Dear colleague,

The peak voltage that a switching wire induces on a quiet neighbour follows from charge conservation on a single node. I derive it for you in nine problems, each with its solution, and the last two apply it to a model of aluminium wires in SiO₂.

I call the switching wire the aggressor and the quiet wire the victim, and I measure all voltages from ground. The results hold under these premises.

(a) The victim is lumped: it is one node with one voltage v(t). Problem 7 relaxes this premise.
(b) The victim is tied to ground through a holding resistance R, which stands for its driver. It has a capacitance Cg to ground and a coupling capacitance Cc to the aggressor. All three are positive constants.
(c) The aggressor voltage u(t) is prescribed, continuous and piecewise smooth, and it is the same all along the wire.
(d) There is no inductance and no conduction through the dielectric.
(e) Both u and v are zero for t ≤ 0.

I abbreviate the total capacitance, the coupling fraction and the time constant of the victim as

C = Cg + Cc,   k = Cc/C,   τ = RC.

Problem 1. The equation of the victim

Find the differential equation for v(t), and solve it for a floating victim, whose holding resistor has been removed.

Solution. The charge on the victim is the sum of the charges on its sides of the two capacitors,

Q = Cg v + Cc (v − u) = C v − Cc u.

By premise (d) this charge changes through the current in the resistor alone, so dQ/dt = −v/R. Inserting Q gives

C dv/dt + v/R = Cc du/dt.   (1)

The aggressor thus acts as a current source of strength Cc du/dt that feeds R and C in parallel. Both capacitances enter the time constant, because a change of v at fixed u changes the voltage across both capacitors.

Without the resistor, Q keeps its initial value of zero, and

v = k u.   (2)

An aggressor that rises by V₀ leaves the floating victim at kV₀ = V₀ Cc/(Cg + Cc), whatever the shape of the edge. I call this the charge-sharing value.

Problem 2. An edge of any shape

Solve equation (1) for finite R. Then find two upper bounds on v for an aggressor that rises from 0 to V₀ without ever falling and whose slope does not exceed S.

Solution. Division by C turns (1) into dv/dt + v/τ = k du/dt. Multiplication by exp(t/τ) makes the left side a derivative:

d/dt [v exp(t/τ)] = k exp(t/τ) du/dt.

Integrating from 0 to t with v(0) = 0, we obtain

v(t) = k ∫₀ᵗ exp[−(t − t′)/τ] (du/dt′) dt′.   (3)

Each increment du of the aggressor voltage puts an increment k du on the victim, as in (2), and this increment then decays with the time constant τ.

For the edges in question the integrand is non-negative. Replacing the exponential by 1 gives v ≤ k u(t) ≤ kV₀. Replacing the slope by S instead leaves an integral of the exponential that is smaller than τ, so v ≤ kτS. Since kτ = R Cc, the two bounds are

0 ≤ v ≤ kV₀   and   v ≤ R Cc S.   (4)

The second is the voltage that the largest injected current, Cc S, would produce if all of it flowed through R.

Problem 3. The ramp and its peak

Let the aggressor rise linearly, u = V₀ t/tr for 0 ≤ t ≤ tr, and stay at V₀ > 0 afterwards. The duration tr is the full time from 0 to V₀. Find the victim's pulse, the time of its maximum and its height.

Solution. During the ramp the slope is the constant V₀/tr. The integral of the exponential in (3) is τ[1 − exp(−t/τ)], and with kτ = R Cc,

v(t) = V₀ (R Cc/tr) [1 − exp(−t/τ)]   for 0 ≤ t ≤ tr.   (5)

After the ramp the source term in (1) vanishes. The voltage is continuous by (3), so it decays from the value it has reached:

v(t) = v(tr) exp[−(t − tr)/τ]   for t ≥ tr.   (6)

Expression (5) increases with time and expression (6) decreases. The maximum therefore falls at the end of the ramp, t = tr, and its height is

Vp = V₀ (R Cc/tr) {1 − exp[−tr/(R(Cg + Cc))]}.   (7)

This is the peak capacitive noise on a resistively held victim. Because (1) is linear, a falling ramp of the same height and duration gives the same pulse with the opposite sign.

Problem 4. Fast and slow ramps

Write (7) in terms of x = tr/τ. Find its limits for small and large x, and determine how far the smaller of the two bounds (4) can lie above the peak.

Solution. Since R Cc/tr = k/x, the peak is

Vp = kV₀ f(x),   f(x) = [1 − exp(−x)]/x = ∫₀¹ exp(−xy) dy.   (8)

The integral shows that f decreases strictly, from 1 at x → 0 to 0 at x → ∞. Expanding the exponential gives f = 1 − x/2 + x²/6 − …, so for fast ramps

Vp → V₀ Cc/(Cg + Cc)   as tr/τ → 0.

This is the charge-sharing value of Problem 1, and R has dropped out of it. Integrating the inequality 1 − xy < exp(−xy) < 1 over y gives 1 − x/2 < f < 1. The peak therefore falls short of the charge-sharing value by a fraction smaller than x/2.

For slow ramps, compare the peak with the second bound in (4), which for S = V₀/tr is

Vs = V₀ R Cc/tr.

By (7), Vp = Vs [1 − exp(−x)]. The peak falls short of Vs by the fraction exp(−x), and Vp/Vs → 1 as x → ∞. In this limit it is Cg that drops out.

The two bounds are equal at x = 1. For x ≤ 1 the smaller one is kV₀, and the ratio of the peak to it is f(x) ≥ f(1). For x ≥ 1 the smaller one is Vs, and the ratio is 1 − exp(−x) ≥ f(1). If you take the smaller bound as an estimate of the peak, you thus overestimate it by a factor of at most 1/f(1) = 1.58, and this worst case occurs at x = 1.

Problem 5. What a recorded pulse tells you

Find the area under the victim's pulse, a lower bound on the peak for an edge of any shape that is complete at tr, and the width at half height for the linear ramp. Which circuit parameters can you recover from a trace?

Solution. Integrate (1) over all positive times. The voltage v is zero at the start and decays to zero at the end, so the first term contributes nothing, while the right side gives Cc V₀. The area is

A = ∫ v dt = R Cc V₀.   (9)

It is independent of Cg and of the duration and shape of the edge.

Now integrate (1) from 0 to tr instead:

C v(tr) + (1/R) ∫ v dt = Cc V₀   (integral from 0 to tr).

Neither v(tr) nor the mean of v over this interval exceeds the maximum vmax of the pulse. Hence (C + tr/R) vmax ≥ Cc V₀. Together with (4), any edge that rises from 0 to V₀ in the time tr without falling obeys

kV₀/(1 + x) ≤ vmax ≤ kV₀.   (10)

You can use this bracket when your edge is not linear.

For the linear ramp, (5) reaches Vp/2 at the time t₁ given by exp(−t₁/τ) = [1 + exp(−x)]/2. The tail (6) returns to Vp/2 at t₂ = tr + τ ln 2. The difference is

t₂ − t₁ = τ {x + ln[1 + exp(−x)]} = τ ln[1 + exp(x)].   (11)

The width tends to τ ln 2 for fast ramps, and its ratio to tr tends to 1 for slow ones.

On a trace, the logarithmic slope of the tail gives you τ, and the area then gives k = A/(V₀τ). By (3) the whole pulse depends on the circuit through k and τ alone. To separate the capacitances you therefore need an independent value of R, after which Cc = A/(R V₀) and Cg = τ/R − Cc.

Problem 6. Sensitivity to variations

Find the relative change of the peak to first order in small relative changes of R, tr, Cc and Cg, at fixed V₀.

Solution. The logarithm of (7), with every quantity expressed in a fixed unit, is

ln Vp = ln V₀ + ln R + ln Cc − ln tr + ln[1 − exp(−x)].

The derivative of the last term with respect to ln x is

q = x/[exp(x) − 1].

Because exp(x) − 1 > x for positive x, q lies between 0 and 1. It tends to 1 for fast ramps and to 0 for slow ones. From x = tr/(RC) we have

δx/x = δtr/tr − δR/R − k δCc/Cc − (1 − k) δCg/Cg.

Collecting the terms gives

δVp/Vp = (1 − q)(δR/R − δtr/tr) + (1 − kq) δCc/Cc − (1 − k) q δCg/Cg.   (12)

The signs of the four coefficients are the same for all parameter values: the peak rises with R and Cc and falls with tr and Cg. If your probe acts as a pure capacitance to ground, it adds to Cg and lowers the peak you record.

The coefficient of the coupling capacitance is the largest in magnitude. It exceeds 1 − q by (1 − k)q, and it exceeds (1 − k)q by 1 − q. If both capacitances change by the same fraction, their coefficients add up to 1 − q, which is the coefficient of R. This agrees with (8), since either change leaves k fixed and acts through τ.

Problem 7. The resistance of the victim wire

Replace premise (a) by a uniform wire of total resistance Rw, with Cg and Cc spread evenly along it. The wire is held through R at one end and is open at the other. Keep the other premises and the linear ramp. Bound the largest voltage Vd that occurs anywhere on this distributed victim.

Solution. Let ξ be the distance from the held end divided by the wire's length. The current flowing towards the held end is (1/Rw) ∂v/∂ξ. During the ramp, charge conservation on a short piece of the wire gives

C ∂v/∂t − (1/Rw) ∂²v/∂ξ² = J,   J = Cc V₀/tr.   (13)

The boundary conditions are (1/Rw) ∂v/∂ξ = v/R at ξ = 0 and ∂v/∂ξ = 0 at ξ = 1. The time-independent solution is Jφ(ξ), with

φ(ξ) = R + Rw (ξ − ξ²/2).

This function increases from R at the held end to R + Rw/2 at the open end. Consider the trial function

U(ξ, t) = J φ(ξ) [1 − exp(−t/θ)],

where θ is a positive time still to be chosen. It vanishes at t = 0 and meets both boundary conditions. Inserted into (13), it makes the left side exceed the right side by

J [C φ(ξ)/θ − 1] exp(−t/θ).

Equation (13) is a diffusion equation with positive constant coefficients and a passive resistor at its boundary, so the maximum principle applies. For equal initial and boundary conditions it gives U ≥ v if this excess is non-negative everywhere, and U ≤ v if it is non-positive everywhere.

The choice θ = RC makes the excess non-negative. Throughout the ramp and along the whole wire, v is then at most J (R + Rw/2)[1 − exp(−tr/τ)]. After the ramp the source is off, and by the maximum principle the largest voltage on the wire cannot grow.

The choice θ = (R + Rw/2)C makes the excess non-positive. The voltage at ξ = 1 and t = tr is then at least U(1, tr), which is (7) with R replaced by R + Rw/2. Writing Vp(R) for the lumped peak as a function of the holding resistance, we have

Vp(R + Rw/2) ≤ Vd ≤ [1 + Rw/(2R)] Vp(R).   (14)

Since Vp increases with R, the victim's own resistance raises the peak, by a fraction of at most Rw/(2R).

Problem 8. Aluminium wires in SiO₂

Two parallel wires run at a pitch p = 1 µm, and the aggressor makes a swing V₀ = 2.5 V in tr = 200 ps. I represent the materials and the layout by a model with these assumed parameters:

resistivity standing for the aluminium, ρ = 3.0 × 10⁻⁸ Ω·m;
relative permittivity standing for the SiO₂, εr = 4;
wire width w = 0.5 µm and thickness H = 0.6 µm;
length L = 1 mm;
oxide thickness d = 0.8 µm to each of two grounded planes, one above and one below;
holding resistance R = 2000 Ω.

As a further premise, each capacitance is the parallel-plate value of the facing surfaces, and the victim carries no other load. All the numbers below are results of this model. Find the peak, compare it with its two limits, and bound the effect of the wire's resistance.

Solution. The gap between the wires is s = p − w = 0.500 µm. With ε₀ the vacuum permittivity, one side wall faces the aggressor and two surfaces face the planes, so

Cc = εr ε₀ H L/s,   Cg = 2 εr ε₀ w L/d.   (15)

These give Cc = 42.5 fF and Cg = 44.3 fF. It follows that C = 86.8 fF, k = 0.490, τ = 174 ps and x = 1.15. Equation (8) has f(x) = 0.594, and the peak is

Vp = 0.727 V, or 29.1 % of the swing.

The charge-sharing value is kV₀ = 1.22 V, which lies 68 % above the peak. The slow-ramp value is Vs = 1.06 V, which lies 46 % above it. The edge lasts about as long as the time constant, so these wires are near the worst case of Problem 4.

The peak Vp is compared with its two limits, kV₀ and Vs, in the figure, where I vary tr on logarithmic axes for the same wires at fixed V₀ = 2.5 V and R = 2000 Ω. You can see that the peak stays below both, approaching kV₀ for fast ramps and Vs for slow ones. The two limits cross at tr = τ = 174 ps, where the smaller of them overestimates the peak by the largest factor, 1.58.

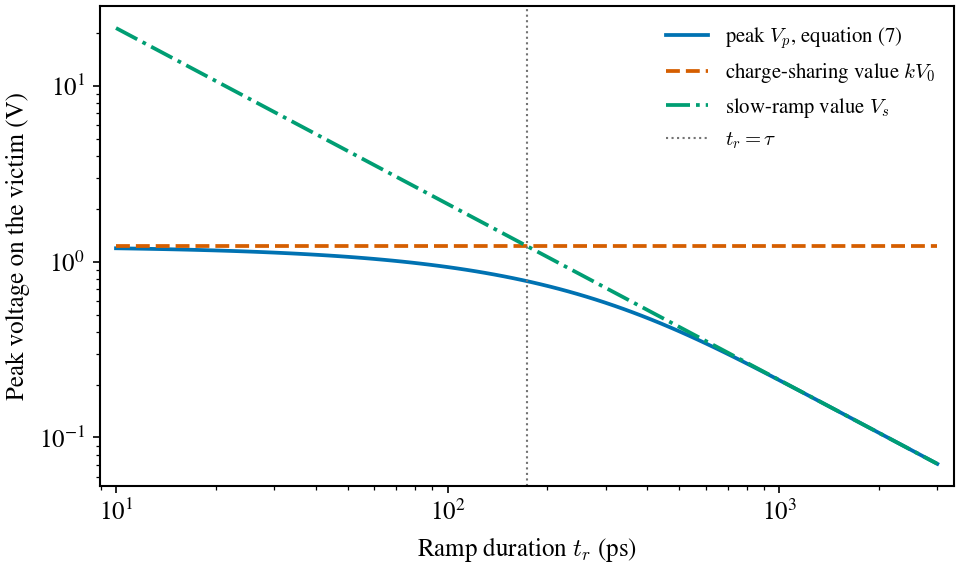

Changing the edge on the same wires shows the passage from one limit to the other:

tr = 20 ps: Vp = 1.16 V, Vp/(kV₀) = 0.945, Vp/Vs = 0.109
tr = 60 ps: Vp = 1.04 V, Vp/(kV₀) = 0.845, Vp/Vs = 0.292
tr = 200 ps: Vp = 0.727 V, Vp/(kV₀) = 0.594, Vp/Vs = 0.684
tr = 1000 ps: Vp = 0.212 V, Vp/(kV₀) = 0.173, Vp/Vs = 0.997

For the 200 ps ramp, (9) gives a pulse area of 213 V·ps and (11) a width at half height of 248 ps. By (10), any other non-falling edge of the same height and duration produces a peak between 0.569 V and 1.22 V.

The wire's resistance is Rw = ρL/(wH) = 100 Ω. By (14) the peak of the distributed victim lies between 0.735 V and 0.745 V, at most 2.5 % above the lumped value.

Problem 9. Scatter and a noise budget for these wires

Return to the lumped victim of Problem 8. Assume independent variations with standard deviations of 25 nm in the common width of the two wires at fixed pitch, 5 % in their thickness at fixed d, and 10 % in R. Find the standard deviation of the peak to first order. Then find what keeps the nominal peak at or below a fraction b = 0.2 of the swing.

Solution. At x = 1.15 we have q = 0.532. The coefficients in (12) are 0.468 for R, 0.739 for Cc and −0.271 for Cg.

Widening both wires by δw narrows the gap by δw. By (15), δCc/Cc = δw/s and δCg/Cg = δw/w, so that

δVp/Vp = [(1 − kq)/s − (1 − k)q/w] δw.

A change of thickness acts through Cc alone, with δCc/Cc = δH/H. The relative standard deviations that the three sources give to the peak are 2.3 % from the width, 3.7 % from the thickness and 4.7 % from the holding resistance, which is the largest contribution. The variances of independent contributions add, and the total is 6.4 %, or 47 mV.

For the budget, (8) requires f(x) ≤ b/k. A budget with b ≥ k would be met by every ramp. Here a = k/b = 2.45 exceeds 1, and since f decreases strictly, the condition is x ≥ x₀, where x₀ is the positive root of

x₀ = a [1 − exp(−x₀)].

With z = x₀ − a this becomes z exp(z) = −a exp(−a). The solution z = −a gives x₀ = 0 and is discarded. The other real solution lies between −1 and 0 and is given by the principal branch W₀ of the Lambert function, the inverse of z exp(z) for z ≥ −1:

x₀ = a + W₀(−a exp(−a)) = 2.17.

In x = tr/(RC) the capacitance is proportional to L, while k does not depend on L. You can therefore meet the budget of 0.50 V by any one of three changes. You can lengthen the edge to at least x₀τ = 376 ps. You can shorten both wires to at most Lx/x₀ = 531 µm. Or you can keep the 200 ps edges and the full length at 1 µm pitch, and lower the holding resistance from 2000 Ω to at most tr/(x₀C) = 1063 Ω.

With best regards,
your colleague in theory